QUESTION: How many s and p states does a Yukawa impurity in a metal bind, and how does the Jost function tell me?

I model a charged impurity in a metal line by one electron near the bottom of a parabolic band. The electron has an assumed effective mass m of 1 free-electron mass and the potential energy V(r) = −Z e² exp(−r/λ)/(4πε₀r), with an assumed charge number Z = 1 and an assumed screening length λ = 0.055 nm. How does the Jost function become a Fredholm determinant, for which couplings does the Born series converge, and how many s and p states lie below the band bottom?

ANSWER

The plan is to write the Jost function as a series of ordered integrals, to recognise that series as a Fredholm determinant, and to read the number of bound states from the eigenvalues of the same kernel at k = 0.

1. Premises and conventions

Let V(r) be real and central, and put U = 2(m/ħ²)V. Assume that U is piecewise continuous for r > 0 and that

A = ∫₀^∞ r|U(r)| dr is finite.

With a complex coupling g (the physical value is g = 1), the radial equation for u = r × (radial wave function) is

u″ + [k² − l(l+1)/r²] u = gUu,   Im k ≥ 0.   (1)

For U = 0 take two solutions:

φ₀(r) = (2l+1)!! k^(−l−1) ĵ(kr),   ĵ(z) = z j_l(z),
χ₀(r) = [k^l/(2l+1)!!] ĥ(kr),   ĥ(z) = i z h_l⁽¹⁾(z).

Near the origin φ₀ ≈ r^(l+1) and χ₀ ≈ r^(−l)/(2l+1). At large r, χ₀ is proportional to exp(ikr). The Wronskian is independent of r, and its value at the origin gives

φ₀′χ₀ − φ₀χ₀′ = (l+1)/(2l+1) + l/(2l+1) = 1.   (2)

At k = 0 the two functions are φ₀ = r^(l+1) and χ₀ = r^(−l)/(2l+1).

The free Green function obeys [d²/dr² + k² − l(l+1)/r²] G = δ(r−r′). By (2), the unit jump of its slope fixes

G(r,r′) = −P(r,r′),   P(r,r′) = φ₀(r_<) χ₀(r_>),   (3)

where r_< and r_> are the smaller and the larger of r and r′.

2. Bounds on the free solutions

ĥ(z) is exp(iz) times a polynomial of degree l in 1/z. ĵ(z) is entire, has a zero of order l+1 at the origin, and is bounded by a constant times exp(|Im z|) for |z| ≥ 1. Hence, with κ = Im k and a constant c that depends on l, |φ₀| ≤ a and |χ₀| ≤ b, where for k ≠ 0

a(r) = c |k|^(−l−1) e^(κr) [|k|r/(1+|k|r)]^(l+1),
b(r) = c |k|^l e^(−κr) [(1+|k|r)/(|k|r)]^l.

Here a does not decrease, b does not increase, and ab = c²r/(1+|k|r) ≤ c²r. At k = 0 the choice a = φ₀, b = χ₀ has the same properties, with ab = r/(2l+1).

Define, for r < s,

D(r,s) = φ₀(s)χ₀(r) − φ₀(r)χ₀(s).   (4)

The monotonicity of a and b gives |D(r,s)| ≤ 2a(s)b(r).

3. The Jost function as a series

The Jost solution f is the solution of (1) with f/χ₀ → 1 as r → ∞. It satisfies

f(r) = χ₀(r) + g ∫_r^∞ D(r,s) U(s) f(s) ds.   (5)

To verify this, differentiate twice. D(r,r) = 0, and by (2) ∂D/∂r = −1 at s = r, so the lower limit contributes +gUf, as (1) requires.

Define the Jost function by F_l(k) = lim f(r)/χ₀(r) for r → 0. Iterating (5) gives |f| ≤ constant × b. After division by χ₀(r), the integrand of (5) is therefore bounded by a constant times a(s)b(s)|U(s)|, which is integrable. Since D(r,s)/χ₀(r) → φ₀(s), dominated convergence gives

F_l = 1 + g ∫₀^∞ φ₀(s) U(s) f(s) ds.

Inserting the iterated series for f yields

F_l = 1 + Σ_(n≥1) gⁿ I_n,   (6)
I_n = ∫ φ₀(r₁) D(r₁,r₂) ⋯ D(r_(n−1),r_n) χ₀(r_n) U(r₁)⋯U(r_n) dr₁⋯dr_n,

taken over 0 < r₁ < … < r_n. The bounds of section 2 pair each a(r_i) with b(r_i), so the integrand is at most the product of the factors 2c²r_i|U(r_i)| (at k = 0, c² is replaced by 1/(2l+1)). Ordering the variables supplies a factor 1/n!:

|I_n| ≤ (2c²A)ⁿ/n!.   (7)

The series (6) thus converges for every complex g, and F_l(k) is entire in g.

4. The same series is the Fredholm determinant

By (3), 1 − gGU = 1 + gPU. Fredholm's series for its determinant is

det(1 − gGU) = 1 + Σ_(n≥1) (gⁿ/n!) ∫₀^∞⋯∫₀^∞ d_n U(r₁)⋯U(r_n) dr₁⋯dr_n,   (8)

where d_n is the n×n determinant with entries P(r_i,r_j). It is symmetric in the r_i, so 1/n! times the full integral equals the integral over r₁ < … < r_n.

For ordered points write φ_i = φ₀(r_i) and χ_i = χ₀(r_i). The last row is φ₁χ_n, …, φ_nχ_n. The row above it is φ₁χ_(n−1), …, φ_(n−1)χ_(n−1), φ_(n−1)χ_n. Subtract χ_n/χ_(n−1) times the upper row from the last row. Every entry of the last row vanishes except the final one, which becomes

φ_nχ_n − φ_(n−1)χ_n²/χ_(n−1) = [χ_n/χ_(n−1)] D(r_(n−1),r_n).

Therefore d_n = d_(n−1) [χ_n/χ_(n−1)] D(r_(n−1),r_n). Starting from d₁ = φ₁χ₁, induction gives

d_n = φ₁ D(r₁,r₂) ⋯ D(r_(n−1),r_n) χ_n.   (9)

Both sides are polynomials in the φ_i and χ_i, so (9) also holds where some χ_i vanishes. Inserting (9) into (8) reproduces (6) term by term:

F_l(k) = det[1 − g G_l(k) U].   (10)

5. Radius of convergence of the Born series

Let φ be the solution of (1) with φ/φ₀ → 1 at the origin. It satisfies

φ(r) = φ₀(r) + g ∫₀^r D(s,r) U(s) φ(s) ds.   (11)

Its iterated series is controlled by the same pairing of a and b, so φ is entire in g and |φ| ≤ constant × a. Writing out D and using ∫₀^r = ∫₀^∞ − ∫_r^∞ in the term with χ₀(s) turns (11) into

φ = φ₀ [1 + g ∫₀^∞ χ₀Uφ ds] + gGUφ.

The bracket, expanded with the iterated (11), is again the series (6), so it equals F_l. Division by F_l shows that

ψ = φ/F_l satisfies ψ = φ₀ + gGUψ.   (12)

This is the Lippmann–Schwinger equation. Its Born series is the expansion of ψ in powers of g, since equating powers in (12) gives the Born recursion.

Let g₁ be the zero of F_l(k) nearest to g = 0. The numerator in φ/F_l is entire, so the Born series converges for |g| < |g₁|. If F_l has no zero, it converges for all g. At g = g₁ the function φ is not identically zero in r, because φ/φ₀ → 1 at the origin. For each r with φ(r) ≠ 0 there, ψ has a pole at g₁, and the series diverges for |g| > |g₁|.

6. Bound states and the trace at k = 0

Set g = 1. A bound state is a square-integrable solution of (1) that behaves as r^(l+1) at the origin and has k² = −κ² < 0. Let n_l be the number of such states for one value of the magnetic quantum number, without spin. Split U into its positive part U₊ and W = |U₋|, so that U = U₊ − W.

Define the kinetic form

q(u,v) = ∫₀^∞ [u′v′ + l(l+1)uv/r²] dr

on the Hilbert space Q of real functions with u(0) = 0 and finite q(u,u). Take P at k = 0 and write P_r(s) = P(r,s). Integration by parts on both sides of s = r, with the slope jump −1 of P_r, gives

q(P_r,u) = u(r) for every u in Q.   (13)

The boundary terms vanish because |u(s)| ≤ √s √q(u,u), and u(s)/√s → 0 as s → 0.

Now let T map u to √W u, from Q into the square-integrable functions. For an orthonormal basis e_i of Q, (13) and Parseval's identity give

Σ_i e_i(r)² = q(P_r,P_r) = P(r,r) = r/(2l+1),

and therefore

tr(T*T) = Σ_i ∫₀^∞ W e_i² dr = [1/(2l+1)] ∫₀^∞ r W dr.   (14)

This is finite, so T*T is a compact nonnegative operator with eigenvalues μ₁ ≥ μ₂ ≥ … and finite trace. By (13), (T*v)(r) = ∫ P(r,s)√W(s) v(s) ds. The operator K = TT*, which has the same nonzero eigenvalues, thus has the kernel √W(r) P(r,s) √W(s).

Take any n linearly independent bound states. Eigenfunctions with different energies are orthogonal, so multiplying (1) by u and integrating by parts gives, for each nonzero combination u of them,

q(u,u) + ∫ U u² dr < 0.

Dropping U₊ lowers the left side, hence ∫ W u² dr > q(u,u). On an n-dimensional subspace the form of T*T exceeds that of the identity, and by the Courant–Fischer theorem at least n of the μ_i exceed 1. For p = 1 or 2 this yields

n_l ≤ Σ_i μ_i^p = tr K^p,   with strict inequality if n_l ≥ 1.   (15)

With p = 1 and (14) this is the Bargmann bound:

n_l ≤ [1/(2l+1)] ∫₀^∞ r |U₋(r)| dr.   (16)

With p = 2 it reads

n_l ≤ ∫₀^∞∫₀^∞ W(r) W(s) P(r,s)² dr ds.   (17)

If U ≤ 0, then U = −W, and the Fredholm series of the nonnegative trace-class operator K is the product of its eigenvalue factors:

F_l(0) = Π_i (1 − gμ_i).   (18)

The zeros are g = 1/μ_i, and the coefficient of −g is the trace in (16). The Born series at k = 0 then has radius of convergence 1/μ₁.

7. The Yukawa impurity

The model potential gives, with x = r/λ,

W = (γ/λ) e^(−x)/r,   γ = 2mZe²λ/(4πε₀ħ²),   ∫₀^∞ r W dr = γ.

The assumed parameters give γ = 2.08.

p states. The Bargmann bound is n₁ ≤ γ/3 = 0.693. This is below 1, so n₁ = 0. For l > 1 the bound γ/(2l+1) is smaller still, and those waves have no bound state either.

s states, upper bound. The Bargmann bound n₀ ≤ γ allows up to two states. For l = 0, P(r,s) is the smaller of r and s, and (17) becomes

tr K² = 2γ² ∫₀^∞ dy (e^(−y)/y) ∫₀^y x e^(−x) dx
= 2γ² ∫₀^∞ [(e^(−y) − e^(−2y))/y − e^(−2y)] dy
= γ² (2 ln 2 − 1) = 1.67.

This is below 2, so n₀ ≤ 1.

s states, lower bound. Take the trial function u = x e^(−x/2), which is square-integrable. In units of 1/λ,

q(u,u) = ∫₀^∞ (1 − x/2)² e^(−x) dx = 1/2,
∫ W u² dr = γ ∫₀^∞ x e^(−2x) dx = γ/4.

Their ratio is ∫ W u² dr / q(u,u) = γ/2 = 1.039, which exceeds 1. The energy expectation value is therefore negative. The Yukawa potential has a Coulomb singularity at the origin and vanishes at infinity, so by Weyl's theorem the continuous spectrum starts at zero energy, and the min–max principle gives n₀ ≥ 1.

Born series. The largest eigenvalue μ₁ is the maximum of ∫ W u² dr / q(u,u) over Q, so μ₁ ≥ γ/2 > 1. The nearest zero g₁ = 1/μ₁ of F₀(0) lies below the physical coupling g = 1. A Ritz calculation with the five functions 1 − e^(−jx), j = 1 to 5, uses the matrix elements

∫₀^∞ u_i′u_j′ dx = ij/(i+j),
∫₀^∞ (e^(−x)/x) u_iu_j dx = ln[(1+i)(1+j)/(1+i+j)],

and gives the upper estimate 0.808 for g₁. The zero-energy s-wave Born series therefore diverges at g = 1.

How many zeros does each Jost function pass before the coupling reaches its physical value? The curves show F₀(0) and F₁(0) from (18) against g at fixed γ = 2.08, with the six largest numerical eigenvalues as factors and the remaining trace in an exponential. The s curve has one zero below g = 1 and the p curve has none, in agreement with n₀ = 1 and n₁ = 0.

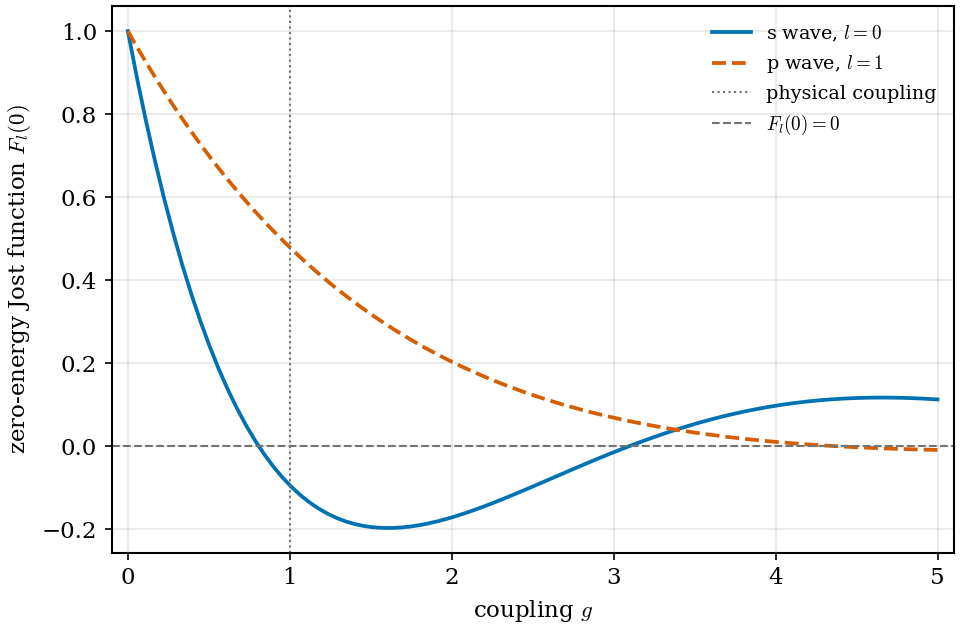

Result for this model impurity: n₀ = 1 and n₁ = 0, that is, one bound s orbital and no bound p orbital.